Non-Condon line shape for a transition dipole linear in a Gaussian gap

Premises and conventions

A two-level transition, such as the fundamental of one O–D stretch in hydrogen-bonded surroundings, has the angular frequency ω₀ + δω(t). Angle brackets denote the average over the surroundings, a prime a time derivative and an asterisk the complex conjugate. There are four premises.

P1. The gap fluctuation δω(t) is a real, classical, stationary process with zero mean, and its dynamics is the same in both levels. Its correlation function C(t) = ⟨δω(t) δω(0)⟩ is continuous, with C(0) = Δ². Stationarity makes C even.

P2. The process δω(t) is Gaussian.

P3. The transition dipole is real, has a fixed direction and is linear in the gap: μ(t) = μ₀[1 + a δω(t)]. Here μ₀ is the mean dipole and the constant a has the dimension of time. The Condon case is a = 0.

P4. The light acts to first order and the populations do not decay. A coherence is created with amplitude μ(0), accumulates the phase of the gap and radiates with amplitude μ(t).

With the carrier exp(−iω₀t) removed, the response function is then

R(t) = ⟨μ(t) μ(0) exp[−iφ(t)]⟩,   φ(t) = ∫₀ᵗ δω(s) ds.   (1)

The line shape is its Fourier transform in the detuning x = ω − ω₀, with no further factor of ω:

I(x) = (1/2π) ∫ R(t) exp(ixt) dt,   R(t) = ∫ I(x) exp(−ixt) dx.   (2)

Integrals without limits run over the whole real axis. A shift of the time origin in (1) gives R(−t) = R(t)*, so I is real.

The normalised Condon response is F(t) = ⟨exp[−iφ(t)]⟩, and I₀(x) is its transform according to (2). As the power spectrum of the signal exp(−iφ), I₀ is non-negative by the Wiener–Khinchin theorem. Its area is F(0) = 1, and its second moment is −F″(0) when that derivative exists. The line-broadening function is

g(t) = ∫₀ᵗ ds ∫₀ˢ C(r) dr,   (3)

so that g′(t) = ∫₀ᵗ C(s) ds, g″(t) = C(t) and g(0) = g′(0) = 0.

Statement

Under P1 to P4 the response is

R(t) = μ₀² exp[−g(t)] ( [1 − i a g′(t)]² + a² C(t) ),   (4)

and the line shape is the Condon line shape times the squared dipole at the detuning of the light:

I(x) = μ₀² (1 + ax)² I₀(x).   (5)

The area A and the centroid x̄ of the band are

A = ∫ I dx = μ₀² (1 + a²Δ²),   (6)

x̄ = (1/A) ∫ x I dx = 2aΔ²/(1 + a²Δ²),   (7)

where the integral in (7) is taken between limits symmetric about x = 0. Relative to a Condon band with the same mean dipole, the intensity rises by the factor 1 + a²Δ² and the centroid moves towards the side on which the dipole grows. Since 1 + a²Δ² ≥ 2|a|Δ, the shift obeys |x̄| ≤ Δ.

Equations (6) and (7) contain C through its initial value alone. They hold in the static limit, C(t) = Δ², and equally at any finite rate of fluctuation. In the static limit the band is

I(x) = μ₀² (1 + ax)² exp(−x²/2Δ²)/(Δ√(2π)).   (8)

First derivation: a Gaussian generating function

Fix t and put X = δω(t), Y = δω(0) and φ = φ(t). All three are linear functionals of the process, so by P2 they are jointly Gaussian with zero mean. Their covariances follow from P1:

⟨X²⟩ = ⟨Y²⟩ = Δ²,   ⟨XY⟩ = C(t),

⟨Yφ⟩ = ∫₀ᵗ C(s) ds = g′(t),

⟨Xφ⟩ = ∫₀ᵗ C(t − s) ds = g′(t),

⟨φ²⟩ = ∫₀ᵗ ds ∫₀ᵗ C(s − r) dr = 2g(t).

In the last line the square of integration splits along its diagonal into two triangles, each of which gives g(t) because C is even.

For a real Gaussian variable Z of zero mean, completing the square gives ⟨exp Z⟩ = exp(⟨Z²⟩/2). Let Z be a linear combination of X, Y and φ. Both sides are entire functions of the coefficients, so the identity extends to complex coefficients. With Z = pX + qY − iφ it gives the generating function

G(p, q) = ⟨exp(pX + qY − iφ)⟩ = exp[(p² + q²)Δ²/2 + pqC − i(p + q)g′ − g].   (9)

Each derivative with respect to p or q brings down a factor X or Y inside the average. The right-hand side gives

∂G/∂p = (pΔ² + qC − ig′) G,

∂G/∂q = (qΔ² + pC − ig′) G,

∂²G/∂p∂q = [C + (pΔ² + qC − ig′)(qΔ² + pC − ig′)] G.

At p = q = 0 these become

F = ⟨exp(−iφ)⟩ = exp(−g),

⟨X exp(−iφ)⟩ = ⟨Y exp(−iφ)⟩ = −ig′ exp(−g),

⟨XY exp(−iφ)⟩ = (C − g′²) exp(−g).

By P3 the product of dipoles in (1) is μ₀²[1 + a(X + Y) + a²XY]. Therefore

R = μ₀² exp(−g) [1 − 2iag′ − a²g′² + a²C].   (10)

The first three terms in the bracket are (1 − iag′)², which proves (4).

To obtain the spectrum, note that F′ = −g′F and F″ = (g′² − C)F. The real and imaginary parts of (10) are thus

Re R = μ₀²(F − a²F″),   Im R = 2aμ₀²F′.

Because F is real and even, I₀ is even, and its second moment is −F″(0) = Δ². By (2), Re R is the cosine transform of the even part of I, and −Im R is the sine transform of the odd part. Differentiating F = ∫ I₀ cos(xt) dx once and twice identifies these parts as

I_even = μ₀²(1 + a²x²) I₀,   I_odd = 2aμ₀² x I₀.

Their sum is (5).

The area is R(0), and (4) gives R(0) = μ₀²(1 + a²Δ²), which is (6). Between symmetric limits the even part of I drops out of the first moment. The product x I_odd is integrable because I₀ has a finite second moment, so the sine transform may be differentiated under the integral sign at t = 0:

∫ x I dx = −(Im R)′(0) = 2aμ₀² g″(0) = 2aμ₀²Δ².

Division by the area gives (7).

Second derivation: the dipole as a differential operator

This route starts from the equation of motion of the coherence in a single realisation of the surroundings. The phase factor u(t) = exp[−iφ(t)] obeys

i du/dt = δω(t) u(t).

Multiplying u by the gap fluctuation is therefore the same as applying i d/dt. By P3,

μ(t) u(t) = μ₀(1 + ia ∂/∂t) u(t),

μ(s) u*(s) = μ₀(1 − ia ∂/∂s) u*(s).   (11)

The product u(t)u*(s) contains the phase accumulated between the times s and t. Stationarity allows the time origin to be moved to s, so

⟨u(t) u*(s)⟩ = F(t − s),   ⟨μ(t) μ(s) u(t) u*(s)⟩ = R(t − s).

Multiply the two equations (11) and average. The derivatives may be taken outside the average, since du/dt has the finite mean square Δ² and is continuous in mean square by P1. The result is

R(t − s) = μ₀²(1 + ia ∂/∂t)(1 − ia ∂/∂s) F(t − s).

On a function of t − s, the operator ∂/∂s acts as −∂/∂t. Setting s = 0 afterwards gives

R(t) = μ₀²(1 + ia d/dt)² F(t).   (12)

In F(t) = ∫ I₀(x) exp(−ixt) dx, the operator i d/dt multiplies the integrand by x. Comparison with (2) turns (12) into (5).

The low moments of I₀ also follow from the equation of motion. The first is iF′(0) = ⟨δω⟩ = 0, and the second is −F″(0) = ⟨|du/dt|²⟩ = Δ². Integrating (5) term by term gives

A = μ₀² ∫ (1 + 2ax + a²x²) I₀ dx = μ₀²(1 + a²Δ²),

which is (6).

Premise P2 enters now, to determine F. The phase φ(t) is Gaussian with zero mean and a variance v(t). Its odd moments vanish, and its even moments are ⟨φ²ⁿ⟩ = (2n − 1)!! vⁿ. Since (2n − 1)!!/(2n)! = 1/(2ⁿ n!), the exponential series sums to

F = Σₙ (−v/2)ⁿ/n! = exp(−v/2),

with n running from 0 to ∞. The variance starts from zero and grows at the rate v′ = 2⟨φ(t) δω(t)⟩ = 2∫₀ᵗ C(s) ds. Hence v = 2g and F = exp(−g). Applying the operator of (12) once gives

(1 + ia d/dt) exp(−g) = (1 − iag′) exp(−g).

The second application acts on both factors and gives

[(1 − iag′)² + ia(−iag″)] exp(−g) = [(1 − iag′)² + a²C] exp(−g),

which proves (4).

Finally, F is real, so I₀ is even and its odd moments vanish between symmetric limits. Then

∫ x I dx = μ₀² ∫ (x + 2ax² + a²x³) I₀ dx = 2aμ₀²Δ²,

and (7) follows.

The static limit

For C(t) = Δ², equation (3) gives g = Δ²t²/2, and (4) becomes

R(t) = μ₀² exp(−Δ²t²/2) [(1 − iaΔ²t)² + a²Δ²].

The transform of exp(−Δ²t²/2) is a normalised Gaussian of variance Δ², so (5) gives (8). Each member of the ensemble absorbs at its own frozen detuning x, with the strength μ₀²(1 + ax)².

Write b = aΔ. The Gaussian fourth moment 3Δ⁴ gives the band (8) the mean square detuning Δ²(1 + 3b²)/(1 + b²). Subtracting x̄² leaves the variance

σ² = Δ²(1 + 3b⁴)/(1 + b²)².   (13)

The maxima of (8) satisfy 2a/(1 + ax) = x/Δ², that is, ax² + x − 2aΔ² = 0. The root with the sign of a has both the smaller |x| and the larger |1 + ax|, so it is the main maximum:

xₘ = 4bΔ/[1 + √(1 + 8b²)].   (14)

What each route assumes

Both routes use the classical stationary gap of P1 and the response defined through P4. They differ in how they use P2 and P3.

The first route needs the dipoles at the two times and the phase to be jointly Gaussian. That the dipole variable is the time derivative of the phase enters only through the covariances. Let μ = μ₀[1 + ξ(t)], where ξ has zero mean and is jointly Gaussian and jointly stationary with δω. Taking X = ξ(t) and Y = ξ(0) in the generating function, with their own covariances, gives

R = μ₀² exp(−g) ( [1 − i⟨ξ(t)φ⟩][1 − i⟨ξ(0)φ⟩] + ⟨ξ(t)ξ(0)⟩ ).   (15)

For example, take ξ = a δω + η, with η a frozen Gaussian variable independent of the gap. Equation (15) then adds μ₀²⟨η²⟩ exp(−g) to (4), and the spectrum becomes μ₀²[(1 + ax)² + ⟨η²⟩] I₀. The zero that (5) places at x = −1/a is filled in, so it depends on the dipole being fixed by the gap.

The second route needs just that dependence: (11) requires the variable in the dipole to be the one that drives the phase. It also needs stationarity, to make the two-time average a function of t − s. It reaches (12), (5) and (6) without P2, so these three hold for non-Gaussian gaps as well. Equation (7) follows if in addition I₀ is even, and (4) follows if the phase φ(t) is Gaussian at each t.

For example, let δω be frozen at +Δ or −Δ with equal probability. Then F = cos Δt, and both the direct average (1) and the operator formula (12) give

R = μ₀²[(1 + a²Δ²) cos Δt − 2iaΔ sin Δt].

This response is periodic, whereas (4) with the same correlation function C = Δ² decays. The two share the area (6) and the centroid (7).

A model O–D stretch with a finite correlation time

Consider a model of a dilute O–D oscillator in the hydrogen-bonded hydroxyl layer on a gate oxide. Assume C(t) = Δ² exp(−|t|/τ) and put κ = Δτ. For t ≥ 0,

g(t) = κ²[exp(−t/τ) + t/τ − 1].

Expanding exp[−κ² exp(−t/τ)] in powers of its argument writes F as a sum of decaying exponentials, each of which transforms into a Lorentzian:

I₀(x) = (exp(κ²)/π) Σₙ [(−κ²)ⁿ/n!] γₙ/(γₙ² + x²),   γₙ = (κ² + n)/τ.   (16)

The wings follow from repeated integration by parts of I₀ = (1/π) Re ∫₀^∞ F exp(ixt) dt. The even derivatives of F at t = 0 contribute imaginary terms, F′(0) = 0 and F‴(0⁺) = Δ²/τ. Hence I₀ tends to Δ²/(πτx⁴) at large |x|, and I tends to μ₀²a²Δ²/(πτx²). The integrand of (7) then falls as 1/x, which is why that equation specifies symmetric limits.

The term n = 0 of (16) is a Lorentzian of half width γ₀ = Δ²τ. Multiplied by (1 + ax)², it has its maximum at x = aγ₀² = bΔκ², which tends to zero with τ at fixed Δ.

Frequencies are converted to wavenumbers by division by 2πc, with c the speed of light. The assumed parameters of the model are a mean wavenumber of 2500 cm⁻¹, a standard deviation Δ/2πc = 60 cm⁻¹ and a dipole slope 2πca = −0.005 cm. They correspond to 1/Δ = 88.5 fs, a = −26.5 fs and b = −0.30.

By (6) the intensity rises by the factor 1.09. By (7) the centroid shifts by −33.0 cm⁻¹, to 2467 cm⁻¹. The zero of (5) lies at a detuning of 200 cm⁻¹. None of these depends on τ. In the static limit, (13) gives a standard deviation of 55.7 cm⁻¹ for the band.

The table lists the main maximum for four assumed values of κ, found from (5) and (16), and for the static limit, from (14).

κ | τ (fs) | detuning of the maximum (cm⁻¹)
0.1 | 8.85 | −0.180
0.5 | 44.2 | −4.29
1 | 88.5 | −12.4
2 | 177 | −21.0
∞ | ∞ | −31.1

The first row agrees within one percent with the single-Lorentzian value bΔκ², which is −0.180 cm⁻¹. In every row the maximum lies closer to ω₀ than the centroid does. As the fluctuations of the model become faster, the maximum returns towards ω₀, while the area and the centroid keep the values (6) and (7).

Multiplying the Condon band (16) by the squared dipole, as (5) prescribes, gives the bands plotted for κ = 0.5, 1 and 2 beside the static limit (8), all with Δ/2πc = 60 cm⁻¹ and b = −0.30. As κ falls, the band narrows and its maximum moves towards zero detuning, while the stronger wing on the low-frequency side holds the centroid at −33.0 cm⁻¹. Every curve vanishes at the detuning of 200 cm⁻¹, where 1 + ax = 0.

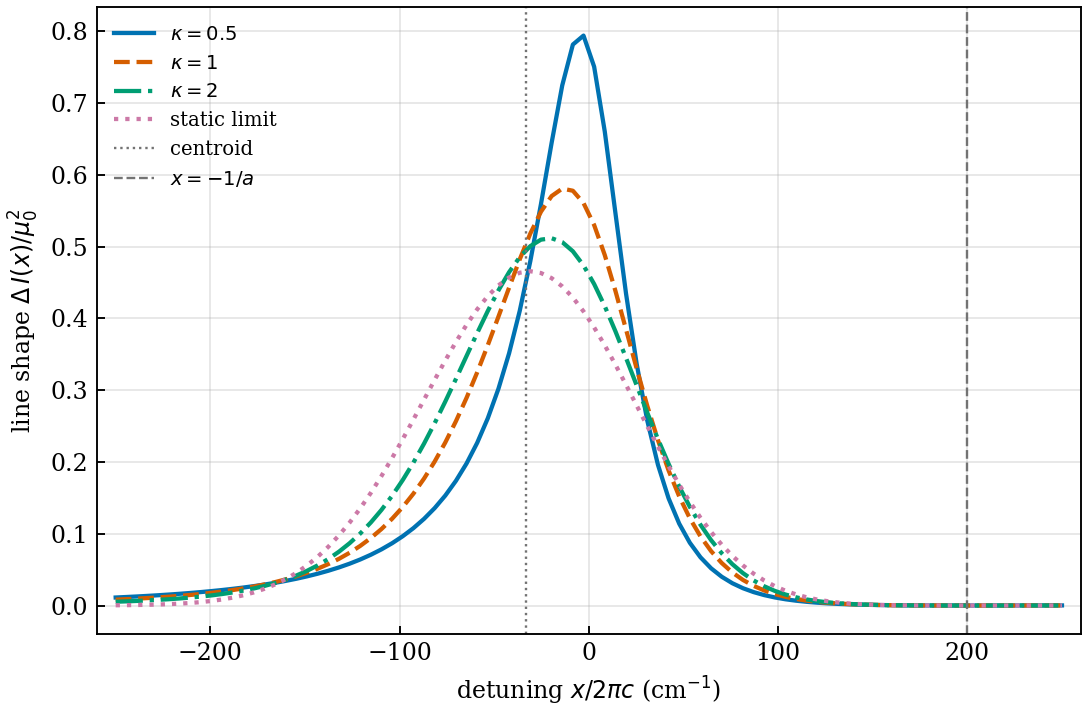

